Minimum air-to-water ratio for ammonia stripping: a chain of equilibrium stages

1. Premises and statement

Water with volume flow L and total dissolved ammonia concentration Cin meets air with volume flow G and leaves with concentration Cout. Each concentration is an amount per volume of its own phase: C in the water, y in the air. The remaining fraction is r = Cout/Cin and the removal is η = 1 − r, with 0 < η < 1.

P1. The state is steady, at one temperature and pressure. G is the volume flow at these conditions. The transfer changes neither G nor L.

P2. The solution is ideal. Dissolved ammonia has two forms, NH₃ and NH₄⁺, in acid–base equilibrium everywhere. No reaction makes or destroys total ammonia.

P3. A buffer or base dosing holds the pH at one value throughout.

P4. NH₄⁺ stays in the water. Free NH₃ obeys Henry's law: at phase equilibrium y = Hcc[NH₃]. The dimensionless volatility Hcc is thus gas concentration over aqueous concentration.

P5. The entering air carries no ammonia.

Write h = [H⁺]/(1 mol/L), so that pH = −log₁₀ h. Ka is the acid constant of NH₄⁺ on the same scale, and pKa = −log₁₀ Ka. The statement to be derived is

(G/L)min = (1 − Cout/Cin)(1 + h/Ka)/Hcc.   (1)

"Minimum" means the greatest lower bound of G/L at a prescribed removal, with the size and arrangement of the contactor left free.

2. Two species, one partition coefficient

The equilibrium NH₄⁺ ⇌ NH₃ + H⁺ and the definition of the total give

Ka = h[NH₃]/[NH₄⁺],   C = [NH₃] + [NH₄⁺].

Eliminate [NH₄⁺]. The free fraction is

f = [NH₃]/C = 1/(1 + h/Ka).   (2)

By P4, air in equilibrium with water of total concentration C holds

y = KC,   K = Hcc f = Hcc/(1 + h/Ka).   (3)

By P1 and P3, K is one constant for the whole contactor. Define the stripping factor

S = KG/L.   (4)

The overall ammonia balance with clean inlet air is L(Cin − Cout) = G yout, where yout is the exhaust concentration. Divide by L Cin:

η = Sφ,   φ = yout/(K Cin).   (5)

Here φ is the saturation of the exhaust, measured against equilibrium with the feed water. Equations (3) to (5) give

G/L = η(1 + h/Ka)/(Hcc φ).   (6)

Equation (1) is the case φ = 1. It remains to find how large φ can be.

3. One stage

An equilibrium stage is a mixed vessel whose outgoing water and air satisfy (3). For a single stage yout = K Cout, and the balance reads Cin = (1 + S)Cout. The stripping factor needed is

S₁ = 1/r − 1 = η/r,   (7)

so that

G/L = (η/r)(1 + h/Ka)/Hcc.

One stage already has the dependence on pH and volatility stated in (1). Its exhaust is in equilibrium with the treated water, so φ = r, and it needs 1/r times the air of (1).

4. Two stages in counterflow

This is the smallest model in which the exhaust last meets water richer than the effluent. Water passes from stage 1 to stage 2, air from stage 2 to stage 1. The water leaving the stages has concentrations C₁ and C₂ = Cout. The balances are

stage 1: L Cin + GKC₂ = LC₁ + GKC₁,

stage 2: LC₁ = LC₂ + GKC₂.

Divide by L:

(1 + S)C₁ − SC₂ = Cin,

−C₁ + (1 + S)C₂ = 0.

The determinant is (1 + S)² − S = 1 + S + S². Hence

C₁ = Cin(1 + S)/(1 + S + S²),   C₂ = Cin/(1 + S + S²).   (8)

Set C₂/Cin = r and take the positive root of the quadratic:

S₂ = [√(4/r − 3) − 1]/2.   (9)

The exhaust leaves stage 1, so φ = C₁/Cin = (1 + S₂)r. This exceeds the one-stage value r, and by (8) it is less than 1. The air demand therefore lies between that of one stage and that of (1).

5. N stages in counterflow

Number the stages 1 to N in the direction of the water, with C₀ = Cin and C_N = Cout. A balance around stages j to N has the water C_(j−1) and clean air coming in, and the water Cout and the air KC_j going out:

C_(j−1) = Cout + SC_j.

Start from C_N = Cout and step towards the feed:

C_j = Cout(1 + S + … + S^(N−j)).

At j = 0 this gives

1/r = P_N(S),   P_N(S) = 1 + S + … + S^N.   (10)

For S ≥ 0, P_N rises from 1 without bound. Since 1/r > 1, equation (10) has one positive root, called S_N. For N = 1 and N = 2 it is (7) and (9).

Multiply (10) by r(1 − S) and use (1 − S)P_N(S) = 1 − S^(N+1):

S_N = η + r(S_N)^(N+1).   (11)

The multiplication adds the root S = 1, which solves (10) itself when N + 1 = 1/r and is to be discarded otherwise. Convert (11) to flows with (3) and (4):

G/L = [η + r(S_N)^(N+1)](1 + h/Ka)/Hcc.   (12)

The chain needs the air of (1) plus one positive term. That term vanishes for a long chain, by three steps.

(a) P_(N+1)(S) > P_N(S) for S > 0. Each added stage therefore lowers the root: S_(N+1) < S_N.

(b) By (11), S_N > η for every finite N.

(c) Take any S with η < S < 1. As N grows, P_N(S) tends to 1/(1 − S), which exceeds 1/(1 − η) = 1/r. Some finite N then has P_N(S) > 1/r, that is, S_N < S.

So S_N falls to η as N → ∞, and (12) becomes (1). No finite chain reaches the limit, and every larger air flow suffices for some finite chain.

The solution also shows where the chain pinches. The first stage lowers the water concentration by C₀ − C₁ = Cout S^N, so

φ = C₁/Cin = 1 − r(S_N)^N.   (13)

Since S_N tends to η < 1, φ tends to 1. At the feed end the exhaust comes to equilibrium with the incoming water.

For a chosen S > η with S ≠ 1, the condition P_N(S) ≥ 1/r gives the number of stages needed:

N ≥ ln[(S − η)/r]/ln S − 1.   (14)

The right side diverges as S falls to η. For S = 1, equation (10) gives η = N/(N + 1).

6. Comparison with a general contactor

Keep P1 to P5, but drop both counterflow and stage equilibrium. Take any finite network of mixed water cells and mixed air cells, with splits, bypasses and recycles allowed. Each cell is fed from an inlet, directly or through other cells.

Express the air concentration as u = y/K. Let a water cell and an adjoining air cell exchange ammonia at the rate k(C − u), with a conductance k ≥ 0. Let their throughflows be Q and Q′, and let C′ and u′ be the flow-weighted means of their incoming streams. The two balances are

Q(C′ − C) = k(C − u) = Q′K(u − u′).

Solve each for the cell's own value:

C = (QC′ + ku)/(Q + k),   u = (Q′Ku′ + kC)/(Q′K + k).   (15)

Every C and every u is thus a weighted mean of the values that feed it.

Suppose the largest of all these values exceeded Cin. A mean can equal the largest value only if each term of positive weight equals it. The same value would then hold in every cell upstream, and finally at an inlet. The inlets carry C = Cin and u = 0, which is a contradiction.

The exhaust is a mixture of air streams with u ≤ Cin, so φ ≤ 1. By (5) and (6),

η ≤ S,   G/L ≥ η(1 + h/Ka)/Hcc.   (16)

The inequality holds for every k, and so also in the limit k → ∞ of equilibrium stages. No such network does better than (1), and the chain of section 5 comes arbitrarily close to it. This proves that (1) is the greatest lower bound.

Many stages do not by themselves give that bound. Pass the water through N equilibrium stages and give each its own clean air flow G/N. Equation (7), applied to each stage, yields r = (1 + S/N)^(−N). As N → ∞ this crossflow arrangement needs

S = −ln(1 − η) = η + η²/2 + η³/3 + …,   (17)

which is larger than η.

7. Numbers: 90 versus 99 percent removal

Take a model wafer-cleaning waste with L = 0.001 m³/s and Cin = 40 mol/m³, held at pH 11. Assume pKa = 9.25 and Hcc = 0.0007. All numbers below belong to the model with these two assumed parameters.

Equations (2) and (3) give

h/Ka = 0.0178,   f = 0.983,   K = 6.88 × 10⁻⁴.

Case A has η = 0.9 and Cout = 4.0 mol/m³. Case B has η = 0.99 and Cout = 0.40 mol/m³.

The bound (1):

A: (G/L)min = 1310, or G = 1.31 m³/s.

B: (G/L)min = 1440, or G = 1.44 m³/s.

In both cases the limiting exhaust holds K Cin = 0.0275 mol/m³. The minimum air flow is therefore proportional to the amount removed. Going from A to B divides the effluent concentration by ten, but raises the minimum air flow by a tenth.

Two stages, from (8) and (9):

A: S₂ = 2.54, C₁ = 14.2 mol/m³, φ = 0.354.

B: S₂ = 9.46, C₁ = 4.18 mol/m³, φ = 0.105.

By (6), two stages need 1/φ times the minimum air: a factor of 2.82 in case A and 9.56 in case B.

Longer chains, from the root of (10), with G/L = S_N/K:

N | S_N, A | S_N, B | G/L, A | G/L, B | air ratio B/A
1 | 9 | 99 | 1.31 × 10⁴ | 1.44 × 10⁵ | 11
2 | 2.54 | 9.46 | 3700 | 1.38 × 10⁴ | 3.72
3 | 1.66 | 4.25 | 2410 | 6180 | 2.56
5 | 1.20 | 2.23 | 1750 | 3250 | 1.86
10 | 0.981 | 1.40 | 1430 | 2040 | 1.43
20 | 0.916 | 1.14 | 1330 | 1650 | 1.24
∞ | 0.900 | 0.990 | 1310 | 1440 | 1.10

Case B approaches its bound more slowly. With 20 stages the excess over (1) is 1.8 percent in case A and 15 percent in case B.

The cost of the higher removal can also be counted in stages. At S = 1, that is G/L = 1450, case A needs 9 stages and case B needs 99. If each case is given twice its own minimum air, S = 2η, equation (14) requires 3 and 6 stages.

The crossflow limit (17) needs S = 2.30 in case A and S = 4.61 in case B. In that arrangement the step from A to B doubles the air.

The bound (1) levels off at 1/K = 1450 as the effluent gets cleaner, while the air demand of every finite chain keeps rising, the more steeply the fewer its stages. The figure shows this as G/L against Cin/Cout for N = 1, 2, 5 and 20 and for the crossflow limit (17), at pH 11 with the assumed pKa = 9.25 and Hcc = 0.0007. In both marked cases, five stages in counterflow need less air than any number in crossflow.

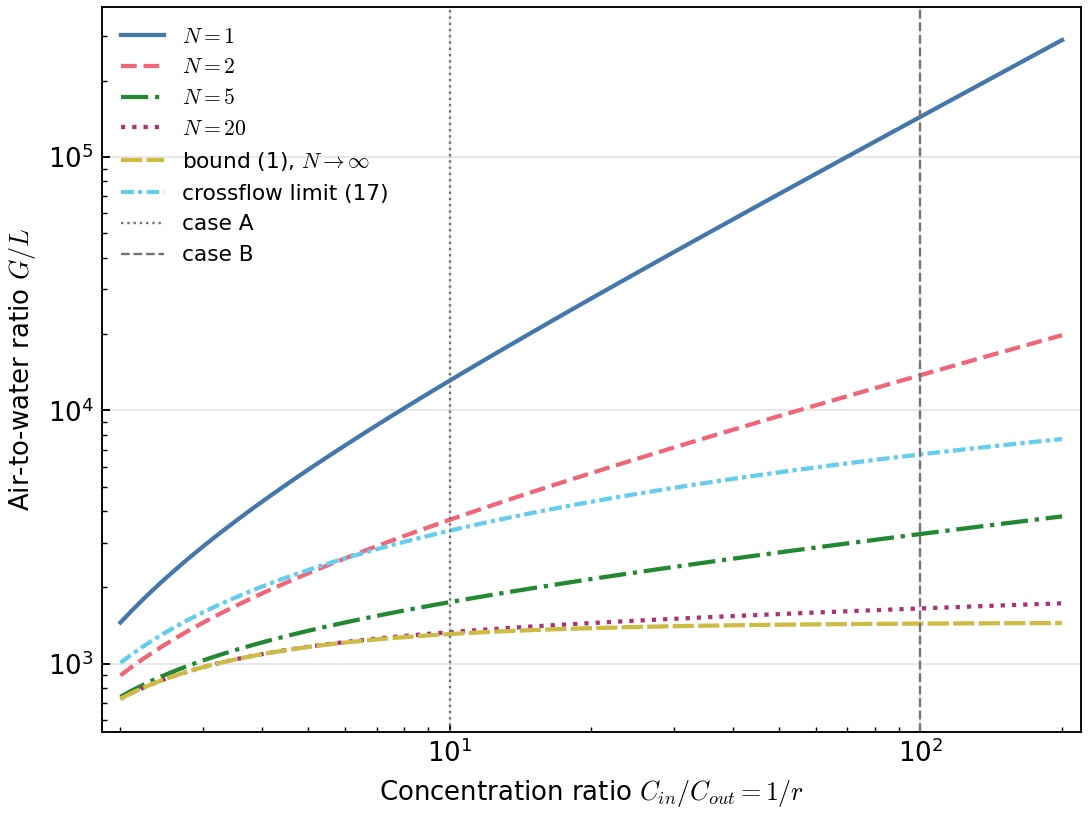

8. Dependence on pH

Equation (10) contains no chemistry: S_N depends on N and r alone. At fixed N and r, the air demand of every chain therefore varies with pH by the same factor as the bound,

1 + x,   x = h/Ka = 10^(pKa − pH).

Lowering the pH by one unit replaces x by 10x and multiplies the air demand by

ρ = (1 + 10x)/(1 + x) = 10 − 9/(1 + x),   (18)

with x taken at the starting pH. The factor ρ rises with x from 1 towards 10.

Starting at pH = pKa, ρ = 11/2. Starting one unit below pKa, ρ = 9.18. Starting two units below, ρ = 9.91. The rise is almost tenfold, in the sense ρ ≥ 9, when x ≥ 8, that is, when the starting pH lies at least 0.903 units below pKa.

Above pKa, x tends to zero as the pH rises, and (1) falls towards η/Hcc. This floor is 1290 in case A and 1410 in case B.

The bound for the model waste, with ρ for a drop to the next row:

pH | f | (G/L)min, A | (G/L)min, B | ρ
12 | 0.998 | 1290 | 1420 | 1.02
11 | 0.983 | 1310 | 1440 | 1.16
10 | 0.849 | 1510 | 1670 | 2.36
9 | 0.360 | 3570 | 3930 | 6.76
8 | 0.0532 | 2.41 × 10⁴ | 2.66 × 10⁴ | 9.52
7 | 0.00559 | 2.30 × 10⁵ | 2.53 × 10⁵ | –

Lowering the pH from 11 to 10.17 raises the minimum air by as much as going from case A to case B.

Finally, keep G/L at 1440, the bound for case B at pH 11, and let the pH fall. By (16) the removal cannot exceed S, which is 0.855 at pH 10 and 0.363 at pH 9. At either pH this air flow fails to meet even case A, whatever the number of stages.